# Residual windup under back-calculation when the error drifts

## Question

A radio-frequency generator feeds a process plasma through a matching network. A proportional-integral controller regulates the delivered power, that is, forward power minus reflected power. Its output $v$ is the requested forward power, and the generator supplies

$$u=\min(v,u_s),$$

where $u_s$ is the power limit. The error $e$ is the set delivered power minus the actual delivered power. With gain $K>0$, integral time $T_i$ and tracking time $T_t$, the controller obeys

$$v=Ke+I,\qquad \frac{dI}{dt}=\frac{Ke}{T_i}+\frac{u-v}{T_t}.$$

Powers are in watts, so $K$ is a pure number. The excess of the request over the limit is $w=v-u_s$, and saturation means $w>0$. A prime denotes a time derivative.

For a constant error during saturation, $v$ tends to $u_s+KeT_t/T_i$ with time constant $T_t$. Examine the assumption of constant error:

1. Derive the result and mark where the assumption enters. [4 marks]
2. Derive the first correction for a drifting error, with a bound on what is left over. [7 marks]
3. Evaluate the correction during plasma ignition, for a reflected fraction that falls linearly. [6 marks]
4. Show how the correction depends on $T_t$. [3 marks]
5. Test the first correction on a reflected fraction that falls exponentially. [5 marks]

**Data.** The power limit is 1000 W and the set delivered power is 900 W. The model system has an assumed gain $K=$ 0.5, an assumed integral time of 200 ms and an assumed tracking time of 50 ms. At $t=0$ the request reaches the limit, so $w(0)=0$. At that instant the reflected fraction of the forward power has the assumed value $\rho_0=$ 0.6, and it starts to fall at the assumed rate $\sigma=$ 1 per second. The generator and the power measurement respond without delay.

## Solution 1: where the assumption enters

During saturation $u=u_s$, so $u-v=-w$. Since $u_s$ is constant, $w'=v'$. Differentiating $v=Ke+I$ gives

$$w'=Ke'+I'=Ke'+\frac{Ke}{T_i}-\frac{w}{T_t}.$$

Hence

$$w'+\frac{w}{T_t}=q(t),\qquad q(t)=K\left(e'+\frac{e}{T_i}\right).\tag{1}$$

The assumption of constant error now enters twice:

- It removes the term $Ke'$, which comes from the proportional part.
- It makes the remaining drive $Ke/T_i$ constant, so that $w$ has a fixed value to settle at.

With both simplifications the solution of (1) is

$$w(t)=\frac{KT_t}{T_i}e+\left[w(0)-\frac{KT_t}{T_i}e\right]\mathrm e^{-t/T_t}.$$

The bracket decays with time constant $T_t$, and $v$ tends to $u_s+KeT_t/T_i$. This is the stated result.

Without the back-calculation term, (1) reduces at constant error to $w'=Ke/T_i$, and $w$ grows linearly without bound for $e>0$. For the initial error found in Solution 3, the growth rate would be 1250 W/s.

## Solution 2: the first correction

Let $e$ be twice continuously differentiable during the saturated interval. While the generator is at its limit, the forward power does not depend on $v$. The error is then set by the load alone, and it acts in (1) as a prescribed function of time.

**Integral form.** Multiplying (1) by $\mathrm e^{t/T_t}$ and integrating from 0 to $t$ gives

$$w(t)=w(0)\,\mathrm e^{-t/T_t}+\int_0^t \mathrm e^{-(t-s)/T_t}\,K\left[e'(s)+\frac{e(s)}{T_i}\right]ds.\tag{2}$$

**Removal of the derivative.** Integration by parts of the $e'$ term gives

$$\int_0^t \mathrm e^{-(t-s)/T_t}e'(s)\,ds=e(t)-e(0)\,\mathrm e^{-t/T_t}-\frac{1}{T_t}J(t),$$

with

$$J(t)=\int_0^t \mathrm e^{-(t-s)/T_t}e(s)\,ds.$$

Therefore

$$w(t)=Ke(t)+[w(0)-Ke(0)]\,\mathrm e^{-t/T_t}+K\left(\frac1{T_i}-\frac1{T_t}\right)J(t).$$

**Expansion of the memory integral.** Two integrations by parts, now integrating the exponential, give

$$J=T_t\left[e(t)-e(0)\mathrm e^{-t/T_t}\right]-T_t^2\left[e'(t)-e'(0)\mathrm e^{-t/T_t}\right]+T_t^2\int_0^t \mathrm e^{-(t-s)/T_t}e''(s)\,ds.$$

**Collection of terms.** The coefficient of $e(t)$ is

$$K+K\left(\frac1{T_i}-\frac1{T_t}\right)T_t=\frac{KT_t}{T_i}.$$

The coefficient of $e'(t)$ is

$$-K\left(\frac1{T_i}-\frac1{T_t}\right)T_t^2=KT_t\left(1-\frac{T_t}{T_i}\right).$$

The result is

$$w(t)=\frac{KT_t}{T_i}e(t)+KT_t\left(1-\frac{T_t}{T_i}\right)e'(t)+C\,\mathrm e^{-t/T_t}+\mathcal R(t),\tag{3}$$

where

$$C=w(0)-\frac{KT_t}{T_i}e(0)-KT_t\left(1-\frac{T_t}{T_i}\right)e'(0)$$

and

$$\mathcal R(t)=-KT_t\left(1-\frac{T_t}{T_i}\right)\int_0^t \mathrm e^{-(t-s)/T_t}e''(s)\,ds.$$

The first term of (3) is the constant-error formula with the current error inserted. The second term is the first correction:

$$\boxed{\;\delta w=KT_t\left(1-\frac{T_t}{T_i}\right)e'(t)\;}$$

**Bound.** If $|e''|\le M$ from 0 to $t$, the integral in $\mathcal R$ is at most $MT_t$ in magnitude, because the exponential integrates to less than $T_t$. Hence

$$|\mathcal R|\le KT_t^2\left|1-\frac{T_t}{T_i}\right|M.$$

For a linear drift $e''=0$, so $\mathcal R=0$ and the first correction completes the formula apart from the decaying term.

**Origin of the two parts.** The correction is the sum of $KT_te'$ and $-KT_t^2e'/T_i$. The first part is the response to the proportional term $Ke'$ in (1). The second arises because $w$ lags behind the moving drive $Ke/T_i$ by the time $T_t$. The two parts have opposite signs and cancel when $T_t=T_i$.

**Reading as a time shift.** With $\lambda=T_i-T_t$, the first two terms of (3) combine into

$$w\approx\frac{KT_t}{T_i}\left[e(t)+\lambda e'(t)\right].\tag{4}$$

To first order in the drift, the bracket is $e(t+\lambda)$. The residual windup therefore follows the error shifted by $\lambda$: forward in time for $T_t<T_i$, backward for $T_t>T_i$.

## Solution 3: size during plasma ignition

**The error.** At the limit the delivered power is $(1-\rho)u_s$. With $\rho=\rho_0-\sigma t$ and set power $P$,

$$e(t)=P-(1-\rho_0+\sigma t)u_s=e_0-rt,$$

$$e_0=P-(1-\rho_0)u_s,\qquad r=\sigma u_s.$$

The initial error is $e_0=$ 500 W, and it falls at $r=$ 1000 W/s.

**Start of saturation.** Since $w(0)=0$, equation (1) gives $w'(0)=K(e_0/T_i-r)$, which is 750 W/s. This is positive, so the request does rise above the limit.

**The correction.** With $e'=-r$,

$$\delta w=-KT_t\left(1-\frac{T_t}{T_i}\right)r.$$

The proportional part contributes −25.00 W and the lag part contributes 6.250 W. Their sum is $\delta w=$ −18.75 W.

At $t=$ 250 ms the terms of (3) are:

| Term | Value in W |
|---|---|
| Constant-error formula, $KT_te(t)/T_i$ | 31.25 |
| First correction, $\delta w$ | −18.75 |
| Decaying term, $C\mathrm e^{-t/T_t}$ | −0.295 |
| Residual windup, $w$ | 12.21 |

The correction amounts to 60 % of the constant-error value at this instant. The ratio of their magnitudes is $r\lambda/e(t)$. It grows as the error shrinks, because the correction stays fixed while the first term falls.

**Release from the limit.** The generator leaves its limit when $w$ returns to zero. The constant-error formula places this at $e=0$, that is, at

$$t_0=\frac{e_0}{r},$$

which is 500 ms. Equation (4) instead requires $e=r\lambda$, which gives

$$t_r=\frac{e_0}{r}-\lambda.$$

This is 350 ms. The release comes earlier by $\lambda=$ 150 ms, while the delivered power is still $r\lambda=$ 150 W below its set value. That shortfall is 16.7 % of the set power.

**Effect of the decaying term.** The root of the full expression (3) lies 0.32 ms before $t_r$. The decaying term thus changes the release time far less than the drift correction does.

Time $t$ is varied in the plot of the residual windup for the linear drift, with $K=$ 0.5, $T_i=$ 200 ms, $T_t=$ 50 ms, $e_0=$ 500 W and $r=$ 1000 W/s held fixed. The full expression (3) rises from zero, passes through a maximum and merges with the line that includes the first correction, so it reaches zero well before the constant-error formula does. Beyond their zero crossings the curves only continue the formulas, because saturation ends at the release.

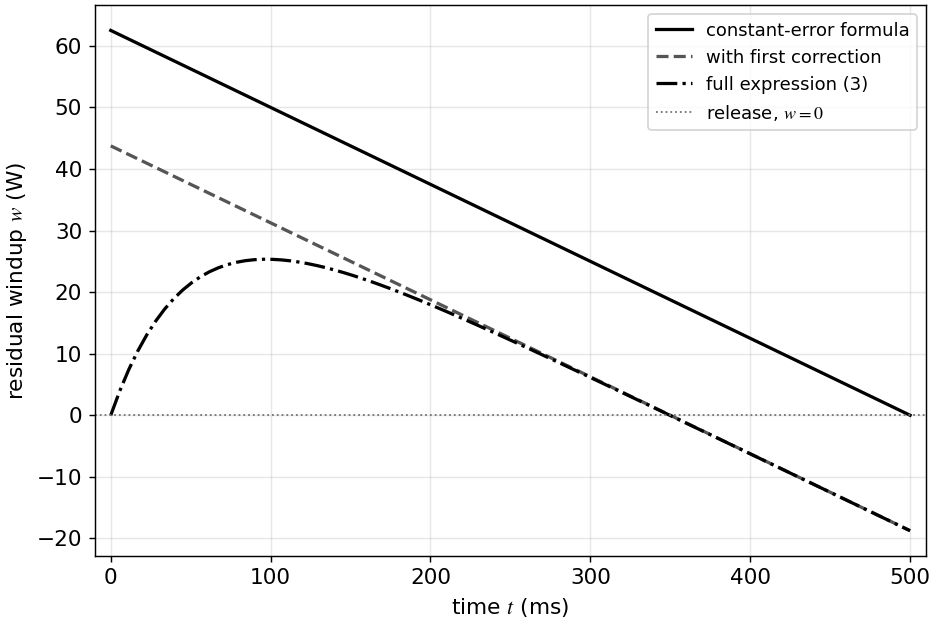

**Uniqueness of the release.** Here $q=K[(e_0-rt)/T_i-r]$ starts positive and decreases. By (2) with $w(0)=0$, $w$ is an integral of $q$ with positive weight, so $w$ stays positive until after $q$ has changed sign. At the first return of $w$ to zero, $q$ is negative and (1) gives $w'=q<0$. The request therefore passes below the limit at that instant, and the saturated interval ends there.

## Solution 4: dependence on the tracking time

The table evaluates the first two terms of (3) at the same error, 250 W, and the same drift. The decaying term is left out of every row.

| $T_t$ in ms | Constant-error term in W | First correction in W | Shift $\lambda$ in ms |
|---|---|---|---|
| 50 | 31.25 | −18.75 | 150 |
| 100 | 62.50 | −25.00 | 100 |
| 200 | 125.0 | 0 | 0 |
| 300 | 187.5 | 75.00 | −100 |

Three consequences follow.

- **$T_t<T_i$.** A falling error lowers the windup below the constant-error value. In terms of $y=T_t/T_i$, the magnitude is $KT_ir\,y(1-y)$. Its maximum on $0<y<1$ is at $y=1/2$, where it equals $KT_ir/4=$ 25 W.
- **$T_t=T_i$.** The coefficient $1-T_t/T_i$ vanishes in both $\delta w$ and $\mathcal R$. Equation (3) becomes $w=Ke+[w(0)-Ke(0)]\mathrm e^{-t/T_t}$ for every drift that satisfies the premises of Solution 2.
- **$T_t>T_i$.** A falling error leaves the windup above the constant-error value. Once the decaying term has died out, a linear drift brings $w$ to zero a time $T_t-T_i$ after the error has changed sign.

Shortening $T_t$ towards zero makes both the constant-error term and the correction vanish in watts. The time shift does not vanish: it tends to $T_i$. A small residual windup therefore does not imply a small error in the release time.

## Solution 5: a curved drift

Let the reflected fraction fall as $\rho=\rho_0\mathrm e^{-t/\tau}$, with $\tau=\rho_0/\sigma$ chosen to keep the initial rate. This gives $\tau=$ 600 ms. The error becomes

$$e(t)=-a+d\,\mathrm e^{-t/\tau},\qquad a=u_s-P,\qquad d=\rho_0u_s,$$

with $a=$ 100 W and $d=$ 600 W.

**Full solution.** The constant part $-a$ contributes $-KT_ta/T_i$ to $w$. For the exponential part, insert $w=B\mathrm e^{-t/\tau}$ into (1):

$$B\left(\frac1{T_t}-\frac1\tau\right)=Kd\left(\frac1{T_i}-\frac1\tau\right).$$

For $\tau\ne T_t$ this gives

$$B=\frac{KT_t}{T_i}\gamma d,\qquad \gamma=\frac{1-T_i/\tau}{1-T_t/\tau}=1-\frac{\lambda/\tau}{1-T_t/\tau}.$$

With $w(0)=0$,

$$w(t)=\frac{KT_t}{T_i}\left[-a+\gamma d\,\mathrm e^{-t/\tau}-(\gamma d-a)\,\mathrm e^{-t/T_t}\right].\tag{5}$$

**Comparison with the first correction.** Equation (4) replaces $\gamma$ by $1-\lambda/\tau$. Apart from the term that decays with $T_t$, the full correction is therefore the first correction multiplied by

$$\frac{1}{1-T_t/\tau},$$

which is 1.091 here.

**Release times.** Without the term that decays with $T_t$, each level of description gives a release time of the form $\tau\ln(gd/a)$:

| Description | Factor $g$ | Release time in ms |
|---|---|---|
| Constant-error formula | 1 | 1075 |
| With first correction | $1-\lambda/\tau$ | 902.4 |
| Full exponential response | $\gamma$ | 884.0 |

The root of (5), with its last term included, is 884.0 ms. The first correction supplies 90.3 % of the shift from the constant-error time to the full one.

## Final answer

To first order in the drift, and once the decaying term has died out, dropping the assumption of constant error adds $KT_t(1-T_t/T_i)e'$ to the residual windup. In the model ignition with linear drift this is −18.75 W, and it moves the release from the power limit forward by about $T_i-T_t=$ 150 ms. These values belong to the assumed controller settings and load drift.